Linear interpolation of a Gaussian arsenic profile: the mesh with the smallest maximum error

PROBLEM

Lecturer: An n-type source layer in silicon is described by a model arsenic profile

C(x) = C₀ exp(−x²/(2σ²)), 0 ≤ x ≤ d,

where x is the depth below the surface. The assumed peak concentration is C₀ = 2 × 10²⁰ cm⁻³ and the assumed standard deviation is σ = 25 nm. The meshed depth is d = 100 nm. The simulator stores C at the nodes and joins the nodal values by straight lines. The error E of a mesh is the largest |C − interpolant| over the whole depth, in cm⁻³.

(a) Find the smallest E that N cells can reach, to leading order for large N, and evaluate it for N = 40.

(b) Give a rule that places the nodes and comes close to this value. The rule contains a dimensionless floor, chosen here as ε = 0.01. State how the cells are shared out over the depth.

(c) Compare with a uniform mesh, and find from the leading-order formulas how many cells each mesh needs for a tolerance τ = 10¹⁷ cm⁻³.

(d) Check the rule on two individual cells at N = 40.

SOLUTION

1. The error in one cell

Student: I would put the nodes where the profile is steep. That is where C changes most.

Lecturer: Take a steep straight line. What is its interpolation error?

Student: Zero. So the slope drops out, and the curvature has to do the work.

Lecturer: Let us prove it. Take a cell from a to b with width h = b − a, and let e = C − interpolant. The interpolant is linear in the cell, so e'' = C'', and e vanishes at a and b. Define

G(x,t) = (t − a)(b − x)/h for t ≤ x,
G(x,t) = (x − a)(b − t)/h for t ≥ x.

Integrate G e'' over t by parts, once on each side of x. The boundary terms cancel, because G is continuous at t = x and zero at both ends. What remains is −e(x)[(b − x) + (x − a)]/h = −e(x). Therefore

e(x) = −∫ G(x,t) C''(t) dt, with t running from a to b.

Student: And G is never negative, so I can pull C'' out if it barely changes.

Lecturer: Yes. The integral of G over t is (x − a)(b − x)/2, which peaks at h²/8 in the middle of the cell. Two statements follow.

First, if m is any point of the cell and C'' varies by at most ω(h) over a distance h, then

largest |e| in the cell = (h²/8)(|C''(m)| + r), with |r| ≤ ω(h). (1)

Second, for every cell,

largest |e| in the cell ≥ (h²/8) × (smallest |C''| in the cell). (2)

Student: Statement (2) looks wrong if C'' changes sign inside the cell. Then the contributions cancel.

Lecturer: In that case C'' passes through zero, the smallest |C''| is zero, and (2) says that the error is at least zero. If C'' keeps its sign, evaluate e at the midpoint and (2) follows.

2. A lower bound in the limit of large N

Lecturer: Let a mesh of N cells have maximum error E. Take the square root of (2):

h × √(smallest |C''| in the cell) ≤ √(8E).

Now add up all N cells.

Student: The right side becomes N√(8E). The left side is a lower Riemann sum of √|C''|. But it approaches the integral when the cells shrink, and you have not shown that they do.

Lecturer: Suppose that E tends to zero while some cell keeps a width above a fixed length. A subsequence of such cells then converges to an interval on which C is a straight line. A Gaussian is not a straight line on any interval, so the cells do shrink. If E does not tend to zero, N²E is unbounded and there is nothing to prove. In the limit of large N we get

N²E ≥ (1/8) [∫ √|C''| dx]², with x from 0 to d. (3)

Student: A lower bound is cheap. Who says that a mesh gets there?

Lecturer: Equation (1) suggests how. Equal errors in all cells mean equal h²|C''|, hence a spacing h proportional to |C''|^(−1/2). Each cell then holds the same share of the integral of √|C''|. We first need C'' for our profile.

3. The integral for the Gaussian

Lecturer: Write s = x/σ, w(s) = exp(−s²/2) and S = d/σ = 4. Differentiating twice gives

C''(x) = (C₀/σ²) w''(s), w''(s) = (s² − 1) exp(−s²/2).

The prefactor is C₀/σ² = 3.20 × 10¹⁷ cm⁻³ nm⁻². Its square root carries cm^(−3/2) nm⁻¹, and dx = σ ds supplies the nm. Hence

∫ √|C''| dx = √C₀ J,
J = ∫ √|s² − 1| exp(−s²/4) ds, with s from 0 to S.

Numerical integration gives 0.7392 for s from 0 to 1 and 1.205 for s from 1 to S, so J = 1.944.

Student: So σ has vanished from the answer?

Lecturer: It survives in S = d/σ. If you stretch σ and d by the same factor, J stays the same. The bound (3) becomes

E_min = C₀J²/(8N²). (4)

For N = 40 this is E_min = 5.91 × 10¹⁶ cm⁻³, which is 2.95 × 10⁻⁴ of the peak.

Student: Let me test (4) on something I can integrate by hand. Take A exp(−x/L) from 0 to d.

Lecturer: Then √|u''| = (√A/L) exp(−x/(2L)), and its integral is 2√A [1 − exp(−d/(2L))]. The leading-order error is

(A/(2N²)) [1 − exp(−d/(2L))]².

When the layer is fully covered, d/L → ∞ in this coefficient, and A/(2N²) is left. The decay length L has dropped out.

4. The trouble at the inflection point

Student: Here is my real objection. At x = σ the Gaussian has C'' = 0. Your spacing |C''|^(−1/2) is infinite there.

Lecturer: The equal-share form still gives finite cells, because √|C''| can be integrated through the zero. But you are right to be suspicious. Put a node on the inflection point and look at the cell of width h next to it. To leading order |C''| = c t, where t is the distance from the node and c is a constant. Up to a sign and a linear function, C is c t³/6, and its interpolation error is

|e| = c(h²t − t³)/6.

It peaks at t = h/√3, with the value c h³/(9√3).

Student: And the promised value?

Lecturer: The share of the cell is the integral of √(c t) from 0 to h, which is (2/3)√c h^(3/2). One eighth of its square is c h³/18. The error divided by this promise is 18/(9√3) = 2/√3.

Student: That is more than 1, and h has cancelled. So refining the mesh does not cure it!

Lecturer: Correct. With a node on the inflection point, the bare rule misses the bound (4) by at least the factor 2/√3 in the limit of large N. Equation (1) is no help there, because C'' changes by as much as its own size within the cell.

5. The repaired rule

Lecturer: Add a floor under the curvature. Define

R(s) = √(|w''(s)| + ε), K = ∫ R ds, with s from 0 to S,

and place the nodes so that each cell holds the share K/N of this integral.

Student: You have changed the rule, so you owe me a new error formula.

Lecturer: By the mean value theorem each cell contains a point s_m with (h/σ) R(s_m) = K/N. Since R ≥ √ε, the widths obey h ≤ σK/(N√ε), so all cells shrink as N grows. Insert h into (1):

cell error = (C₀K²/(8N²)) × (|w''(s_m)| + r')/(|w''(s_m)| + ε),

where r' tends to zero for all cells together. The fraction y/(y + ε) grows with y = |w''|, so the largest curvature decides. The stationary points of w'' for s ≥ 0 are s = 0, with |w''| = 1, and s = √3, with w'' = 2 exp(−3/2) = 0.446. At the lower edge s = S the value is 0.00503. The maximum is therefore 1, at the surface, and to leading order

E_ε = C₀K²/(8(1 + ε)N²). (5)

Student: Does that reach the bound, or does the floor cost something for good?

Lecturer: For a fixed ε it costs something. But √(y + ε) ≤ √y + √ε gives J ≤ K ≤ J + S√ε, so K → J as ε → 0. Take N → ∞ first and ε → 0 afterwards, and (5) turns into (4). The bound is thus the smallest leading-order error, and floored meshes come as close to it as you like.

For ε = 0.01 the integral is K = 2.004. With N = 40,

E_ε = 6.22 × 10¹⁶ cm⁻³,

which is 1.052 times E_min.

6. Where the cells go

Student: Give me something that I can compare with a mesh file.

Lecturer: The number of cells between two depths is N/K times the integral of R between them. A fractional count means that a cell straddles the border. The mean spacing is the length of the interval divided by the count.

Depth from 0 to 25 nm: 14.9 cells, mean spacing 1.68 nm
Depth from 25 to 50 nm: 11.4 cells, mean spacing 2.19 nm
Depth from 50 to 75 nm: 9.73 cells, mean spacing 2.57 nm
Depth from 75 to 100 nm: 3.93 cells, mean spacing 6.36 nm

Student: The first interval gets the most cells, although the profile is flat at the surface.

Lecturer: Its slope is zero there and its curvature is at its maximum.

Adding up the shares K/N from the surface downwards gives the number of cells above each depth x, plotted here for N = 40, ε = 0.01, σ = 25 nm and d = 100 nm, together with the count for equal spacing. A steep curve means closely spaced nodes. The floored mesh rises most steeply at the surface, flattens briefly around the inflection point and levels off towards the lower edge.

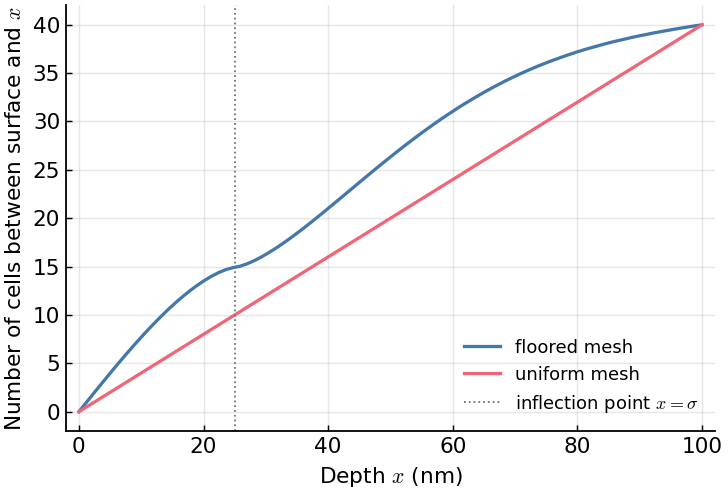

7. The uniform mesh and the tolerance

Student: A uniform mesh takes me one line. What do I lose?

Lecturer: With h = d/N, equation (1) and the largest curvature C₀/σ² give to leading order

E_uni = (d/N)²C₀/(8σ²) = C₀S²/(8N²). (6)

For N = 40 the spacing is 2.50 nm and E_uni = 2.50 × 10¹⁷ cm⁻³. That is 4.02 times the error of the floored mesh.

Now set (5) and (6) equal to τ, solve for N and round up:

floored mesh: N ≥ K √(C₀/(8(1 + ε)τ)), hence N = 32;
uniform mesh: N ≥ S √(C₀/(8τ)), hence N = 64.

Under the square roots the units cm⁻³ cancel, as they must for a count.

Student: Both errors fall as 1/N². So the better mesh does not converge faster?

Lecturer: Its order is the same and its coefficient is smaller. Doubling N divides either leading-order error by 4.

8. Two cells, checked directly

Student: All this is for large N. I have 40 cells. Show me an actual one.

Lecturer: Take the cell at the surface. Solving for the depth at which the integral of R reaches K/N gives a width of 1.25 nm. Draw the chord of the Gaussian across this cell and find the largest gap between curve and chord. It is 6.22 × 10¹⁶ cm⁻³, which is 1.000 times the value E_ε from (5).

Student: You picked the friendly cell. Do the one at the inflection point.

Lecturer: Suppose that a node sits at x = σ, and give the next deeper cell the same share K/N. Its width is 4.07 nm. The largest gap between chord and curve is 6.35 × 10¹⁶ cm⁻³, or 1.022 times E_ε.

Student: And what happens to this ratio when I refine?

Lecturer: At fixed ε it tends to zero. The cell closes in on the point where w'' = 0, and there the fraction |w''|/(|w''| + ε) vanishes. The bare rule would hold the corresponding ratio at 2/√3.

Student: Then for a tolerance at a finite N I should measure the gap in each cell, and not trust (5) blindly.

Lecturer: Yes, because (5) is a limit for large N. Each gap needs the nodal values and the point where the slope of C equals the slope of the chord. If C'' changes sign in the cell, there can be two such points, and the larger gap counts.

RESULTS

(a) E_min = C₀J²/(8N²) = 5.91 × 10¹⁶ cm⁻³ to leading order, for N = 40.

(b) Equal shares of √(|w''| + ε) give E_ε = 6.22 × 10¹⁶ cm⁻³ to leading order, with the cells distributed as listed in section 6.

(c) The uniform mesh gives 2.50 × 10¹⁷ cm⁻³ to leading order. For the tolerance τ the leading-order counts are 32 cells on the floored mesh and 64 on the uniform one.

(d) The surface cell and the cell beside a node at the inflection point have errors of 1.000 and 1.022 times E_ε.